# Two electrons on a sphere

**Lecturer:** Two electrons in a spin singlet move on the surface of a sphere of radius $R$. In atomic units (lengths in bohr, energies in hartree)

$$H=-\tfrac12(\nabla_1^2+\nabla_2^2)+\frac1{r_{12}},\qquad r_{12}\equiv u=2R\sin\frac\theta2 ,$$

where $\theta$ is the angle between the unit vectors $n_1,n_2$ and $u$ is the straight chord. The 2-sphere is the surface in three dimensions, the 3-sphere the one in four. I define $E_{\rm corr}=E-E_{\rm RHF}$.

## The RHF energy

**Student:** You will take the constant orbital. A constant is stationary by symmetry, but a lumpy orbital might have less repulsion.

**Lecturer:** Not if both electrons share it. On the 2-sphere the Legendre generating function gives, for $0<q<1$,

$$\frac1{|n_1-q\,n_2|}=\frac1{\sqrt{1-2q\cos\theta+q^2}}=\sum_{l\ge0}q^lP_l(\cos\theta).$$

For a normalised density $\rho$, the addition theorem gives

$$\iint\rho(n_1)\rho(n_2)P_l=\frac{4\pi}{2l+1}\sum_m\left|\int\rho\,Y_{lm}\right|^2\ge0 .$$

The $l=0$ term equals 1. Letting $q\to1$, the repulsion is at least $1/R$, and the kinetic energy is at least zero. The constant orbital attains both bounds, so $E_{\rm RHF}=1/R$ for every $R$.

## An exact state

**Student:** The exact state depends on four angles. Why should one variable suffice?

**Lecturer:** By the Perron–Frobenius theorem, the lowest eigenfunction of $H$ on this compact connected space is unique and positive. Uniqueness makes it invariant under joint rotations, so it depends on $\theta$ alone. It is symmetric under exchange, hence a singlet. On functions of $\theta$ both Laplacians act alike:

$$H=-\frac1{R^2}\frac1{\sin\theta}\frac{d}{d\theta}\sin\theta\frac{d}{d\theta}+\frac1u .$$

Now $u'=R\cos(\theta/2)$, so $u'^2=R^2-u^2/4$. Also $u''=-u/4$ and $u'\cot\theta=R^2/u-u/2$. The chain rule gives

$$H=\left(\frac{u^2}{4R^2}-1\right)\frac{d^2}{du^2}+\left(\frac{3u}{4R^2}-\frac1u\right)\frac{d}{du}+\frac1u .$$

Try $\Psi=1+au$:

$$H\Psi=\frac{1-a}{u}+a+\frac{3a}{4R^2}u .$$

Setting this equal to $E(1+au)$ requires $a=1$, then $E=1$, then $3/(4R^2)=1$. Thus

$$\Psi=1+r_{12},\qquad E=1,\qquad R=\frac{\sqrt3}{2}.$$

**Student:** That could be an excited state.

**Lecturer:** $\Psi$ is positive. An eigenfunction with a different eigenvalue would be orthogonal to the positive ground state, which a positive function cannot be. So this is the ground state.

## The limit $R\to0$

**Student:** As $R\to0$ the repulsion diverges. How can the correlation energy stay finite?

**Lecturer:** Multiply by $R^2$: $R^2H=h_0+Rv$, with $v=1/(2\sin(\theta/2))$ and $h_0P_l=l(l+1)P_l$. The perturbation carries a factor $R$. On the 2-sphere $v$ lies in $L^p$ for $1<p<2$, so it is infinitesimally form-bounded relative to $h_0$. The lowest level of $h_0$ is simple, and Kato's theorem makes $R^2E$ analytic in $R$ near zero:

$$E=\frac{\langle v\rangle_0}{R}+E_2+O(R).$$

The first term is $E_{\rm RHF}$, so $E_{\rm corr}\to E_2$.

With the normalised measure $\tfrac12\sin\theta\,d\theta$, the functions $\sqrt{2l+1}\,P_l$ are orthonormal. The expansion of $v$ gives $\langle P_lv\rangle=1/(2l+1)$, so the squared coupling to the constant is $1/(2l+1)$ and

$$E_2=-\sum_{l\ge1}\frac1{l(l+1)(2l+1)}=-\sum_{l\ge1}\left[\frac1l+\frac1{l+1}-\frac4{2l+1}\right].$$

**Student:** You cannot sum those three pieces separately; each diverges.

**Lecturer:** So stop at $l=N$. With harmonic numbers $H_N$, $\sum_{l=0}^N1/(2l+1)=H_{2N+2}-\tfrac12H_{N+1}$, and the partial sum of the bracket is

$$3+H_N+3H_{N+1}-4H_{2N+2}\;\to\;3-4\ln2 .$$

The logarithms of $N$ cancel. Therefore, on the 2-sphere,

$$\lim_{R\to0}E_{\rm corr}=4\ln2-3,$$

which is −0.2274 hartree.

**Student:** Does the 3-sphere give the same number?

**Lecturer:** The measure changes to $(2/\pi)\sin^2\theta\,d\theta$. The orthonormal functions are $U_n=\sin((n+1)\theta)/\sin\theta$, with $h_0U_n=n(n+2)U_n$. Their couplings are

$$v_n=\frac2\pi\int_0^\pi\cos\frac\theta2\,\sin((n+1)\theta)\,d\theta=\frac{8(n+1)}{\pi(2n+1)(2n+3)} .$$

All $v_n$ are positive and $v$ is square integrable, so the earlier positivity argument again makes the constant orbital the RHF minimum, with $E_{\rm RHF}=v_0/R=8/(3\pi R)$. The form-boundedness also holds, so $E_{\rm corr}\to E_2$. With $m=n+1$,

$$E_2=-\frac{64}{\pi^2}\sum_{m\ge2}\frac{m^2}{(4m^2-1)^2(m^2-1)} .$$

Partial fractions turn the summand into

$$\frac{1}{9(m^2-1)}-\frac{4}{9(4m^2-1)}-\frac{1}{3(4m^2-1)^2}.$$

Telescoping gives $\sum_{m\ge2}1/(m^2-1)=3/4$ and $\sum_{m\ge2}1/(4m^2-1)=1/6$. For the last sum, square $\frac1{4m^2-1}=\frac12\left(\frac1{2m-1}-\frac1{2m+1}\right)$ and use $\sum_{m\ge1}1/(2m-1)^2=\pi^2/8$. From $m=1$ it is $\pi^2/16-1/2$; removing the first term, $1/9$, leaves $\pi^2/16-11/18$. The total is $23/108-\pi^2/48$, hence

$$\lim_{R\to0}E_{\rm corr}=\frac43-\frac{368}{27\pi^2},$$

or −0.0476 hartree.

## Large $R$: breaking the symmetry

**Student:** Back on the 2-sphere, at large $R$ the electrons should sit at opposite poles. RHF charges $1/R$ for a separation of $2R$.

**Lecturer:** Give them different orbitals. Take a UHF determinant with orbital $a$ for spin up and $b$ for spin down, where on the unit sphere

$$a^2=\frac{k\,e^{k\cos\theta_1}}{4\pi\sinh k},\qquad b^2=\frac{k\,e^{-k\cos\theta_2}}{4\pi\sinh k},\qquad k\ge0,$$

and $\theta_1,\theta_2$ are polar angles. Opposite spins have no exchange energy. Since $|da/d\theta_1|=\tfrac k2\sin\theta_1\,a$, each electron has kinetic energy $k^2\langle\sin^2\theta_1\rangle/(8R^2)$. An integration by parts gives $\langle\sin^2\theta_1\rangle=2L/k$, with $L=\coth k-1/k$.

For the repulsion, the joint density is proportional to $e^{k\hat z\cdot(n_1-n_2)}$. Averaging over joint rotations at fixed $w=|n_1-n_2|$ replaces it by $\sinh(kw)/(kw)$, and the uniform weight of $w$ is $w\,dw/2$ on $[0,2]$. Thus

$$J=\frac1R\,\frac{\int_0^2\frac{\sinh kw}{2kw}\,dw}{\int_0^2\frac{\sinh kw}{2k}\,dw}=\frac{k\,\mathrm{Shi}(2k)}{2R\sinh^2k},\qquad \mathrm{Shi}(x)=\int_0^x\frac{\sinh y}{y}\,dy ,$$

$$E_k=\frac{kL}{2R^2}+\frac{k\,\mathrm{Shi}(2k)}{2R\sinh^2k}.$$

**Student:** Extra freedom need not help. When does it lower the energy?

**Lecturer:** Expand for small $k$:

$$E_k=\frac1R+k^2\left(\frac1{6R^2}-\frac1{9R}\right)+O(k^4).$$

The bracket is negative for $R>3/2$, so there a broken-symmetry determinant lies below RHF.

**Student:** And the Wigner limit? The exact state is rotation invariant, while your determinant picks an axis.

**Lecturer:** The variational principle needs no symmetry. Because $r_{12}\le2R$,

$$\frac1{2R}\le E\le E_{\rm UHF}\le E_k .$$

Choose $k=\sqrt{R/2}$. Since $L<1$, the kinetic part of $2RE_k$ is below $k/R$, which vanishes as $R\to\infty$. By L'Hôpital's rule,

$$\lim_{k\to\infty}\frac{k\,\mathrm{Shi}(2k)}{\sinh^2k}=\lim_{k\to\infty}\frac1{1-\tanh k/(2k)}=1 .$$

So $2RE\to1$ and $2RE_{\rm UHF}\to1$, whereas $2RE_{\rm RHF}=2$.

**Student:** Then UHF has no correlation error left at large $R$.

**Lecturer:** It agrees in the leading term; look at the zero-point motion. Let $x$ be the small angular displacement of electron 1 from the north pole, and $y$ that of the antipode of electron 2. Both are plane vectors. To second order, $r_{12}=2R\cos(|x-y|/2)$ gives the harmonic model

$$H_{\rm h}=\frac1{2R}-\frac{\nabla_x^2+\nabla_y^2}{2R^2}+\frac{|x-y|^2}{16R}.$$

For the correlated ground state set $s=x-y$. The centre motion contributes zero at its minimum, and $-\nabla_s^2/R^2+s^2/(16R)$ has the ground state $e^{-\sqrt R\,s^2/8}$ with energy $1/(2R^{3/2})$.

For a product state, $\langle|x-y|^2\rangle$ is the sum of the two variances plus the squared difference of the means. The minimum has equal means. What remains is two separate oscillators $-\nabla_x^2/(2R^2)+x^2/(16R)$, each with ground energy $1/(2\sqrt2R^{3/2})$. Within the harmonic model,

$$E=\frac1{2R}+\frac1{2R^{3/2}},\qquad E_{\rm UHF}=\frac1{2R}+\frac1{\sqrt2\,R^{3/2}} .$$

The difference, $E-E_{\rm UHF}=-(\sqrt2-1)/(2R^{3/2})$, is the correlation energy measured from UHF. It comes from the cross term $x\cdot y$, which a product state can use through its means alone.

## Numerical illustration

**Student:** Show me on the full Hamiltonian, without the harmonic model.

**Lecturer:** Take the 2-sphere with $R=$ 100 bohr. Expand the correlated state in powers $t^i$ of $t=u/(2R)$, with $i=0,\dots,7$. The weight is proportional to $t\,dt$, and the matrices are

$$S_{ij}=\frac1{i+j+2},\qquad H_{ij}=\frac{ij}{2R^2(i+j)(i+j+2)}+\frac1{2R(i+j+1)},$$

where the kinetic term is zero if $i$ or $j$ is zero. The lowest root of $\det(H-ES)=0$ is a Rayleigh–Ritz upper bound to $E$. For the determinant, minimising $E_k$ gives $k=$ 8.21, and its energy is an upper bound to $E_{\rm UHF}$.

| Quantity | Energy in millihartree |
|---|---|
| Wigner term $1/(2R)$ | 5.000 |
| Correlated state, Rayleigh–Ritz | 5.487 |
| Harmonic model, correlated | 5.500 |
| Broken-symmetry determinant, minimum of $E_k$ | 5.711 |
| Harmonic model, UHF | 5.707 |
| RHF, $1/R$ | 10.00 |

The correlated state lies 4.51 millihartree below RHF. Breaking the symmetry recovers 95.0 percent of that gap. The remaining 0.224 millihartree separates the determinant from the correlated state, in which each electron follows the other's zero-point motion.

The plot below shows $2RE$ against $R$ on the 2-sphere, with $k$ minimised at each radius and the powers $i=0,\dots,7$ kept in the correlated state. The determinant leaves the RHF line at $R=3/2$ and then falls towards the Wigner value 1. It stays above the correlated curve, but the gap between them narrows at large $R$.

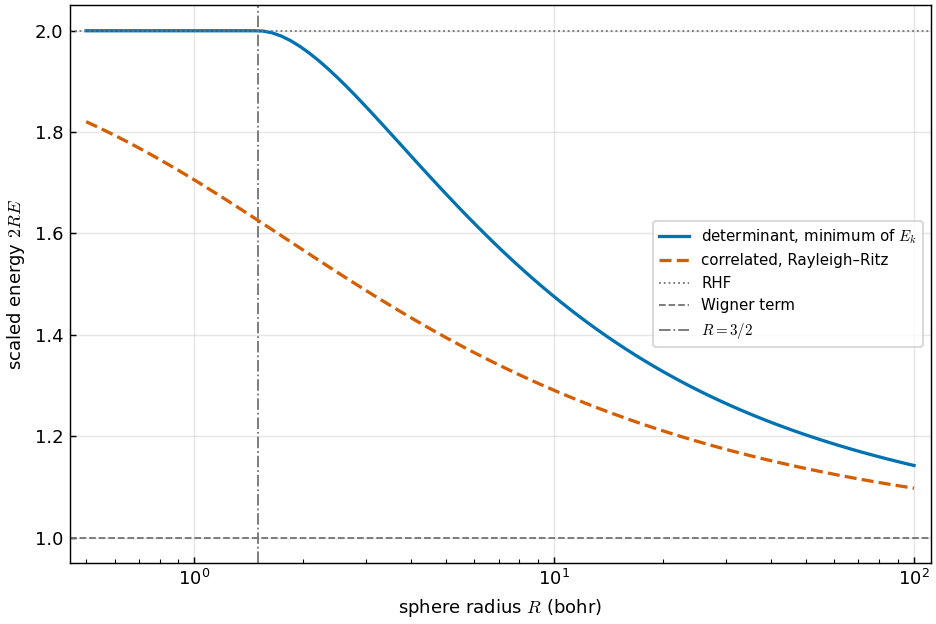

